Predicting the break-up of a heated metal filament

Student: A silver filament of radius 2 nm crosses a layer of SiO₂ at 400 K. Now one thing changes: the radius, the temperature, the interface energy or the initial roughness. Can I predict what happens to the spacing of the necks and to their growth time, or must I solve the problem afresh each time?

Lecturer: One growth rate answers all of these. First the premises. The filament is a circular cylinder, long compared with the ripples on it. The ripples are axisymmetric, with small slope and with an amplitude far below the radius r₀. The interface energy γ is isotropic. Metal atoms move along the interface alone, no current flows, and the oxide follows the interface without stress.

Student: And what drives the atoms?

Lecturer: Curvature. Let κ be the sum of the two principal curvatures, positive for a cylinder. Relative to a flat interface, the chemical potential is μ = Ωγκ, with Ω the atomic volume. Along the axis z the flux is J = −(Dₛnₛ/(k_B T)) ∂μ/∂z, where nₛ is the number of mobile atoms per area and Dₛ their diffusivity.

Write the radius as r₀ + δ(z,t). To first order in δ,

κ = 1/r₀ − δ/r₀² − ∂²δ/∂z².

Conservation of atoms gives ∂δ/∂t = −Ω ∂J/∂z, hence

∂δ/∂t = B ∂²κ/∂z², with B = DₛγnₛΩ²/(k_B T).

For a ripple δ = a(t) cos(kz) with wavenumber k, the varying part of κ is (k² − 1/r₀²)δ, and the second derivative multiplies it by −k². The amplitude therefore follows a(t) = a(0) exp(σt), with

σ = B k²(1 − k²r₀²)/r₀².

Student: I would have expected a neck to fill up. It is a dent, and diffusion smooths dents.

Lecturer: Your argument covers one of the two curvatures. Along the axis a neck is concave, which lowers μ there and draws atoms in. Around the axis a neck has a smaller radius, which raises μ there and drives atoms out. The second effect wins when kr₀ < 1, that is, when the wavelength exceeds the circumference 2πr₀.

Student: Which ripple grows fastest?

Lecturer: Set x = k²r₀². Then σ = (B/r₀⁴) x(1 − x), which peaks at x = 1/2. So

λ = 2π√2 r₀ and τ = 1/σ = 4r₀⁴/B.

Here τ is the time in which the amplitude of the fastest ripple grows by a factor e.

Student: Give me a starting point in numbers.

Lecturer: Let Dₛ = D₀ exp(−E/(k_B T)). I assume D₀ = 10⁻⁷ m²/s, E = 0.6 eV, γ = 1 J/m², nₛ = 10 nm⁻² and Ω = 0.017 nm³. These are parameters of a model, so the times below belong to the model. They give B = 1440 nm⁴/s, a fastest wavelength of 17.8 nm and τ = 44.4 ms. Each change starts from this state, and whatever I don't mention stays fixed.

Change 1: the radius goes from 2 nm to 4 nm

Lecturer: Predict before you calculate.

Student: Thicker means slower. Twice the radius, so perhaps twice the time?

Lecturer: The sign is right. For the size, enlarge the whole rippled shape by a factor of 2. Its curvature falls by 2. The velocity of the interface contains two further derivatives along the surface, so it falls by 2³ = 8. The interface also has twice as far to go for the same relative change of shape. Together that makes 16.

Student: And the formula agrees: τ goes as r₀⁴, so it rises from 44.4 ms to 710 ms. The wavelength doubles to 35.5 nm.

Lecturer: Now try a smaller change, from 2 nm down to 1.8 nm.

Student: That is 10% thinner. With a fourth power I multiply by four and get a time shorter by 40%.

Lecturer: That is the first-order estimate. The full ratio is (1.8/2)⁴ = 0.656, a reduction of 34.4%. The first-order estimate overstates the loss because the slope of r₀⁴ itself falls as r₀ falls.

Change 2: the same radii, but with a ripple of given wavelength

Student: I object to the first change. Suppose the filament was formed with a ripple of 20 nm. That ripple doesn't stretch because I chose a thicker filament.

Lecturer: Then hold k fixed and ask again. What does a larger radius do to the two curvatures?

Student: The axial one depends on the ripple, so it stays. The one around the axis varies as δ/r₀², so it weakens. The driving force weakens and the healing force doesn't. Could the ripple stop growing?

Lecturer: It can, and the sign of σ reverses where kr₀ = 1, at r₀ = λ/(2π) = 3.18 nm. Your two radii lie on opposite sides of it. At 2 nm the rate is σ = 21.5 s⁻¹, and the ripple grows by a factor e in 46.4 ms. At 4 nm the rate is σ = −5.15 s⁻¹, and the ripple shrinks by a factor e in 194 ms.

Student: So the thick filament is stable?

Lecturer: Against this ripple. Ripples longer than its circumference 2πr₀ = 25.1 nm still grow, and the fastest of them has the wavelength of 35.5 nm from the first change. The question "what does a larger radius do?" thus has two answers: the fastest ripple grows 16 times more slowly, while the given ripple changes from growth to decay.

Change 2 is drawn here as the growth rate σ against the radius r₀, for the given ripple of 20 nm and for the fastest ripple at each radius, with the temperature held at 400 K and the material parameters at their starting values. The rate of the given ripple passes through zero at r₀ = 3.18 nm and turns negative, while that of the fastest ripple falls but stays positive.

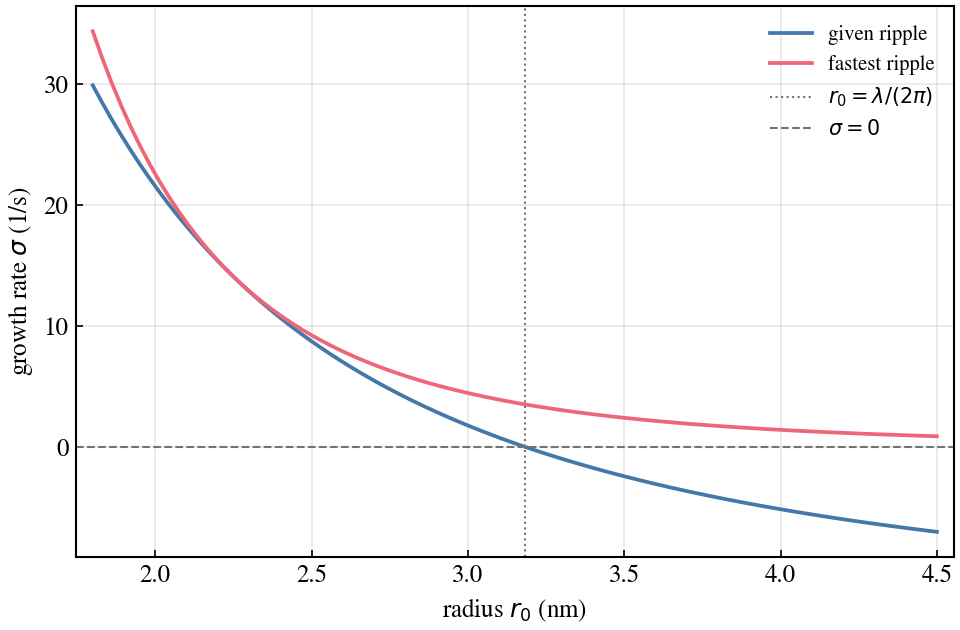

Change 3: the temperature goes from 400 K to 440 K

Student: Hotter means faster diffusion, so τ drops. But B also has T in the denominator. Doesn't that pull the other way?

Lecturer: It does, so compare the two. With D₀, E, γ, nₛ, Ω and r₀ held fixed, τ is proportional to T exp(E/(k_B T)). Its logarithmic slope is

d ln τ/d ln T = 1 − E/(k_B T).

The 1 comes from the denominator you noticed, the other term from the diffusivity. At 400 K the ratio E/(k_B T) is 17.4, and it stays above 1 up to 440 K. The diffusivity wins and τ falls.

Student: Then the slope is −16.4. I heat by 10%, so τ changes by −164%. That makes the time negative!

Lecturer: Which shows that this step is too large for a straight line. Use the full ratio:

τ(T₁)/τ(T₀) = (T₁/T₀) exp[(E/k_B)(1/T₁ − 1/T₀)] = 0.226.

The growth time falls from 44.4 ms to 10.0 ms. The fastest wavelength stays at 17.8 nm, because it contains r₀ and nothing else.

Student: But heating swells the metal, and you told me that the radius enters with the fourth power.

Lecturer: Then follow the swelling through every factor. Let all lengths in the metal grow by a factor s, with Dₛ and γ unaffected by the swelling. The radius becomes sr₀, the atomic volume s³Ω, and the number of atoms per area nₛ/s². The numerator r₀⁴ gains s⁴. The product nₛΩ² in the denominator gains s⁶/s² = s⁴. The two cancel, and τ keeps the value we found.

Student: And the wavelength?

Lecturer: It grows by the factor s. For silver the compiled linear expansion is 18.9 ppm/K at 293 K (Kaye and Laby Online). Taken as constant over our interval, and with the oxide offering no restraint, it lengthens the wavelength by 0.076%.

Change 4: the interface energy goes from 1 J/m² to 0.5 J/m²

Student: Less energy to gain, so slower growth. I would also expect the wavelength to shift, since surface energy is what punishes short ripples.

Lecturer: The first half holds. For the second, ask what else γ does.

Student: It also drives the necking. Both curvatures are multiplied by the same γ.

Lecturer: So their balance doesn't move, and neither does the fastest wavelength. The rate σ is proportional to γ at every k. Half the energy gives half the rate, and τ rises from 44.4 ms to 88.7 ms.

Change 5: the initial ripple has half the amplitude

Student: A smoother filament should last twice as long.

Lecturer: Look at which quantity the amplitude enters. Let the fastest ripple start at a₀, and let a₁ be a chosen later amplitude, still small enough for the linear law. From a₁ = a₀ exp(t/τ) follows t = τ ln(a₁/a₀).

Student: So τ itself doesn't change. Halving a₀ adds something to t instead of multiplying it.

Lecturer: It adds τ ln 2, which is 30.8 ms here, whatever a₁ you chose. The waiting time doubles in one case, when a₁ was 2a₀ to begin with. For a larger a₁/a₀ the relative gain is smaller.

A change that cancels another

Student: Let me put two of these together. I double the radius and gain a factor of 16. How much hotter can the thick filament run before that gain is gone?

Lecturer: Reason first. Does it need more or less heating than the 40 K of the third change?

Student: That step shortened τ by a factor of 4.42. I need 16, so more heating.

Lecturer: Now the size. Put y = E/(k_B T). Then T exp(E/(k_B T)) is proportional to eʸ/y, and this must fall to 1/16 of its value at 400 K. For y > 1 the function eʸ/y rises with y, so that range holds one solution. Solved numerically, it is y = 14.4, or T = 482 K.

Student: So the filament of 4 nm at 482 K and the one of 2 nm at 400 K have the same growth time of 44.4 ms. Do they also break up in the same pattern?

Lecturer: Temperature offsets the radius in τ, but not in λ. With thermal expansion left out, the thick filament keeps its fastest wavelength of 35.5 nm, twice that of the thin one.